## Appendix: Thickness balance of a strain-compensated GeSn/SiGe stack on Ge

### Notation, conventions and result

A stack of cubic layers $i=1,\dots,n$ lies on a cubic substrate. All interfaces are (001) planes, the axes $x$ and $y$ run along the in-plane cube edges, and $z$ is the normal. Layer $i$ has thickness $h_i$, relaxed lattice parameter $a_i$ and elastic constants $C_{11,i}$, $C_{12,i}$, $C_{44,i}$. The substrate has lattice parameter $a_s$.

The layers are coherent: no dislocation interrupts the lattice planes that cross the interfaces, so all layers share one in-plane lattice parameter $a$. The in-plane strain of layer $i$, positive in tension, and its misfit to the substrate are

$$e_i(a)=\frac{a-a_i}{a_s},\qquad f_i=\frac{a_i-a_s}{a_s}.$$

On an undeformed substrate $a=a_s$ and $e_i=-f_i$. A layer with the larger lattice parameter has $f_i>0$ and is compressed. Division by the common length $a_s$, instead of by $a_i$, keeps the first order in the misfits. The difference between strained and relaxed thickness is dropped at the same order.

The stack is held flat, by guides that can supply a bending moment but no net in-plane force. With the biaxial modulus

$$M_i=C_{11,i}+C_{12,i}-\frac{2C_{12,i}^2}{C_{11,i}},$$

the result has two parts. The free-standing stack takes the in-plane lattice parameter

$$\bar a=\frac{\sum_i M_ih_ia_i}{\sum_i M_ih_i},$$

and the stack exerts no net in-plane force on the substrate when

$$\sum_i M_ih_i(a_i-a_s)=0 .$$

The second statement is the first one with $\bar a=a_s$. For two layers it fixes the thickness ratio,

$$\frac{h_2}{h_1}=-\frac{M_1f_1}{M_2f_2},$$

which is positive when the two misfits have opposite signs.

### First derivation: balance of forces

**Stress in one layer.** The in-plane state is taken as equal biaxial strain, $e_{xx}=e_{yy}=e$, without shear. Hooke's law for a cubic crystal then reads

$$\sigma_{xx}=\sigma_{yy}=(C_{11}+C_{12})\,e+C_{12}\,e_{zz},$$

$$\sigma_{zz}=2C_{12}\,e+C_{11}\,e_{zz}.$$

Far from the edges the stress does not depend on $x$ or $y$. Mechanical equilibrium along $z$ therefore reduces to $d\sigma_{zz}/dz=0$. The traction is continuous at each interface and vanishes at the free top surface, so $\sigma_{zz}=0$ in every layer. The second equation gives

$$e_{zz}=-\frac{2C_{12}}{C_{11}}\,e .$$

Inserted into the first equation, this yields

$$\sigma_{xx}=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)e=M\,e .$$

**Force through a section.** A plane $x=\text{const}$ cuts the stack far from its edges. The force per unit width along $y$ that acts across the cut is the integral of $\sigma_{xx}$ over the thickness. The stress is uniform within each layer, so

$$F(a)=\sum_i h_iM_i\,\frac{a-a_i}{a_s}.$$

With $K=\sum_iM_ih_i$ and the definition of $\bar a$, this becomes

$$F(a)=\frac{K}{a_s}\,(a-\bar a).$$

**Free-standing stack.** Consider the part of the stack between a free edge and the cut. No net in-plane force acts on the edge, on the top surface or on the bottom surface. The one remaining in-plane force is $F(a)$, and equilibrium requires $F(a)=0$. Since $K>0$, the solution is $a=\bar a$. This proves the first part of the result.

In this state layer $i$ carries the stress $M_i(\bar a-a_i)/a_s$, so every layer with $a_i\neq\bar a$ remains stressed. The thickness-weighted sum of the layer stresses vanishes.

**Stack on a substrate.** Let the substrate impose $a=a_s$, and let the film end at a free edge at $x=0$ and extend towards positive $x$. The film between $x=0$ and the cut feels two in-plane forces per unit width: $F(a_s)$ across the cut and a force $T$ from the substrate through the interface. Equilibrium gives

$$T=-F(a_s).$$

By Newton's third law the film acts on the substrate with the force

$$-T=F(a_s)=-\frac{1}{a_s}\sum_iM_ih_i(a_i-a_s).$$

A film in net compression has $F(a_s)<0$. At this left edge the force on the substrate then points towards negative $x$, which is outward, and it stretches the substrate. The force vanishes when $\sum_iM_ih_i(a_i-a_s)=0$. This proves the second part.

### Second derivation: minimum of the elastic energy

This route uses no stress and no section. It treats the substrate as an elastic body of finite thickness and asks whether the film changes the lattice parameter of that body.

**Symmetry of the minimum.** The in-plane strains follow one common deformation of all layers, while the components $e_{zz}$, $e_{xz}$ and $e_{yz}$ may differ from layer to layer. The elastic energy is a quadratic function of these variables. It is strictly convex if every layer satisfies the stability conditions

$$C_{11}>|C_{12}|,\qquad C_{11}+2C_{12}>0,\qquad C_{44}>0 .$$

It then has one minimum. The reflections $x\to-x$ and $y\to-y$ and the exchange of $x$ and $y$ leave the energy unchanged, so they also leave its unique minimum unchanged. The reflections reverse the signs of the shear strains, which must therefore be zero. The exchange gives $e_{xx}=e_{yy}=e$.

**Energy of one layer.** With $w=e_{zz}$ the energy density is

$$u=(C_{11}+C_{12})\,e^2+2C_{12}\,e\,w+\tfrac12C_{11}w^2 .$$

Completing the square in $w$ gives

$$u=M\,e^2+\tfrac12C_{11}\left(w+\frac{2C_{12}}{C_{11}}\,e\right)^2 .$$

Each layer can choose its own $w$, and the minimum makes the bracket zero. What remains is $u=Me^2$. The modulus can be factorised as

$$M=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}},$$

and the stability conditions make it positive.

**Energy of the film.** Let $k_i=M_ih_i$, so that $K=\sum_ik_i$. The film energy per unit area is

$$U_f(a)=\frac{1}{a_s^2}\sum_ik_i(a-a_i)^2 .$$

Write $a-a_i=(a-\bar a)+(\bar a-a_i)$ and expand the square. The mixed term is proportional to $\sum_ik_i(\bar a-a_i)$, which is zero by the definition of $\bar a$. Hence

$$U_f(a)=\frac{K}{a_s^2}(a-\bar a)^2+\frac{1}{a_s^2}\sum_ik_i(a_i-\bar a)^2 .$$

The second term does not depend on $a$, and the first is smallest at $a=\bar a$. This proves the first part of the result without reference to a force.

The second term is the energy that the free-standing stack cannot release while it stays coherent and flat. It can be written through the differences between the layers:

$$\sum_ik_i(a_i-\bar a)^2=\frac1K\sum_{i<j}k_ik_j(a_i-a_j)^2 .$$

To verify this, expand both sides. Each equals $\sum_ik_ia_i^2-\left(\sum_ik_ia_i\right)^2/K$. The remaining energy is therefore positive whenever two layers have different lattice parameters.

**Film and substrate together.** The substrate has thickness $H$, biaxial modulus $M_s$ and $k_s=M_sH$. The assembly is held flat and shares the parameter $a$. Apart from a constant, its energy per unit area is

$$U(a)=\frac{1}{a_s^2}\left[k_s(a-a_s)^2+K(a-\bar a)^2\right].$$

The same completion of the square, now with two terms, places the minimum at

$$a^*=\frac{k_sa_s+K\bar a}{k_s+K},\qquad a^*-a_s=\frac{K(\bar a-a_s)}{k_s+K}.$$

A flat elastic substrate is free of net in-plane load when its lattice parameter is unchanged. For every finite $H$ this requires $\bar a=a_s$, or

$$\sum_iM_ih_i(a_i-a_s)=0 .$$

This proves the second part. The thickness and the modulus of the substrate have dropped out of the condition.

**Thick substrate.** As $H\to\infty$, the shift $a^*-a_s$ tends to zero for every film, balanced or not. The load is found from the product of stiffness and strain, which has a finite limit:

$$k_s\,\frac{a^*-a_s}{a_s}\;\to\;\frac{K(\bar a-a_s)}{a_s}.$$

An unchanged substrate parameter in this limit does not by itself show that the film is balanced. The limit of the product does, and it vanishes under the condition already found.

### What each route assumes

Both routes assume coherent interfaces, a flat stack, linear elasticity, (001) layers of cubic crystals, and misfits kept to first order. They differ in the following points.

| Point | Balance of forces | Minimum of energy |
|---|---|---|
| Material law | a relation between stress and strain | a quadratic, strictly convex energy |
| Equal biaxial strain | taken as a premise | follows from symmetry and convexity |
| Normal direction | free top surface, $\sigma_{zz}=0$ | each layer minimises over its own $e_{zz}$ |
| Edges | a free edge exists, and the cut lies far from it | lateral uniformity, edge energy left out |
| Substrate | imposes $a=a_s$ | elastic, with finite thickness $H$ |
| Meaning of balance | no net in-plane force passes through the interface | the film leaves the substrate parameter unchanged |

The force route carries over to a nonlinear law $\sigma_i(e)$: the balance then reads $\sum_ih_i\sigma_i(e_i)=0$, with strains measured from each layer's relaxed state. The energy route needs the quadratic form for its completion of squares, and in return it gives the energy that remains in a balanced stack.

### The GeSn/SiGe period on Ge

**Inputs.** Layer 1 is GeSn with 8 percent Sn and a thickness of 10 nm. Layer 2 is SiGe with 85 percent Ge. The substrate is Ge with $C_{11}$ = 129 GPa and $C_{12}$ = 48 GPa (compiled values, M. Råsander 2015). These give a biaxial modulus of 141 GPa.

The alloy layers form a model system. Their lattice parameters are assumed to vary linearly with composition. The assumed end-member parameters lie 15 percent above that of Ge for Sn and 4 percent below it for Si. The elastic constants of each layer are assumed to be those of Ge multiplied by a common factor, with assumed values 0.96 for GeSn and 1.04 for SiGe. Since $M$ is homogeneous of degree one in the elastic constants, it is multiplied by the same factor.

**Balanced thickness.** The misfits have opposite signs, so a balance exists. The two-layer formula gives an SiGe thickness of 18.5 nm. The balanced model period is as follows, with stresses for $a=a_s$.

| Quantity | GeSn | SiGe |
|---|---|---|
| Misfit $f_i$ (percent) | 1.20 | −0.600 |
| Biaxial modulus $M_i$ (GPa) | 136 | 147 |
| Thickness $h_i$ (nm) | 10 | 18.5 |
| In-plane stress (GPa) | −1.63 | 0.882 |
| Force per width (N/m) | −16.3 | 16.3 |

The two forces cancel within the period. A stack of identical balanced periods is therefore balanced for any number of periods.

**Equal thicknesses.** If both layers are 10 nm thick, the free-standing parameter exceeds that of Ge by 0.264 percent. On Ge, one such period carries a force of −7.46 N/m. The negative sign denotes net compression, so the film stretches the substrate.

**Errors of thickness and composition.** Start from the balanced period and make every SiGe layer thicker by $\delta$. The force of $p$ periods is then

$$F=-p\,M_2f_2\,\delta .$$

For 20 periods and $\delta$ = 1 nm the model gives 17.6 N/m. A change of the Sn content acts through $f_1$. At 9 percent Sn, with the moduli held fixed, the balanced SiGe thickness becomes 20.8 nm.

Sn contents of 4, 8 and 12 percent are compared in the plot through the SiGe thickness that balances 10 nm of GeSn, as a function of the Ge content of the SiGe layer and with the moduli held fixed. More Sn requires a thicker SiGe layer at every Ge content. All three curves steepen towards pure Ge, where $f_2$ tends to zero, so an error in the Ge content matters most there.

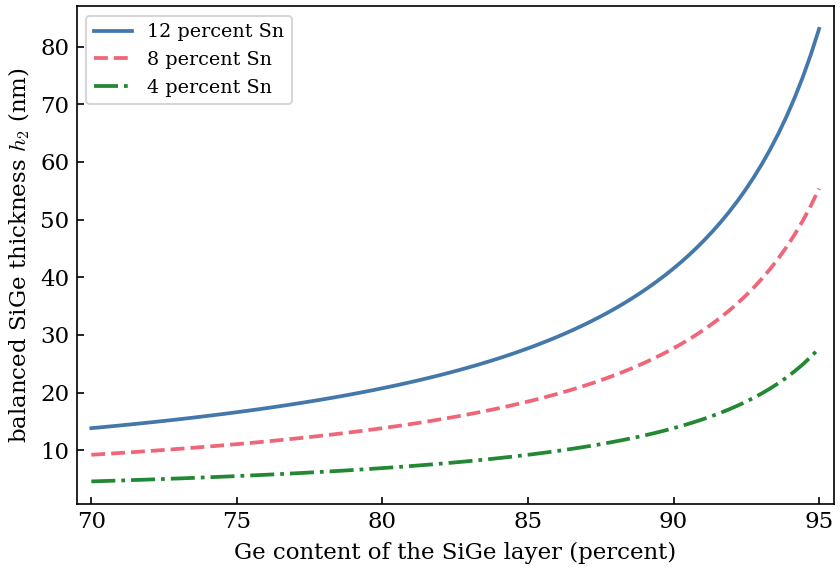

**Energy at balance.** Let $P=M_1h_1f_1=-M_2h_2f_2$. The elastic energy per unit area of one balanced period is

$$M_1h_1f_1^2+M_2h_2f_2^2=P\,(f_1-f_2),$$

which equals 0.293 J/m² here. Compensation cancels the net force and leaves this energy in the layers.

**Bending moment.** The force balance does not cancel the couple of the two layers. With GeSn below SiGe, the forces $-P$ and $+P$ act at the mid-planes of their layers, a distance $(h_1+h_2)/2$ apart. The moment per unit width of one period is

$$\int\sigma_{xx}\,z\,dz=\frac{P\,(h_1+h_2)}{2}.$$

It does not depend on the origin of $z$, because the net force is zero. If the SiGe layer is divided into two halves, one below and one above the GeSn layer, the mean position of the SiGe force coincides with the GeSn mid-plane. The moment then vanishes together with the force.

**Order of the approximation.** If the strain is divided by each layer's own $a_i$, the force balance on the substrate becomes $\sum_iM_ih_if_i/(1+f_i)=0$. The thickness ratio changes to

$$\frac{h_2}{h_1}=-\frac{M_1f_1}{M_2f_2}\,\frac{1+f_2}{1+f_1}.$$

The SiGe thickness of the model becomes 18.1 nm instead of 18.5 nm. A term quadratic in the strain, added to the stress law, would change the ratio at the same relative order in $f_i$. Linear elasticity therefore does not decide between the two values, and the balance condition holds to first order in the misfits.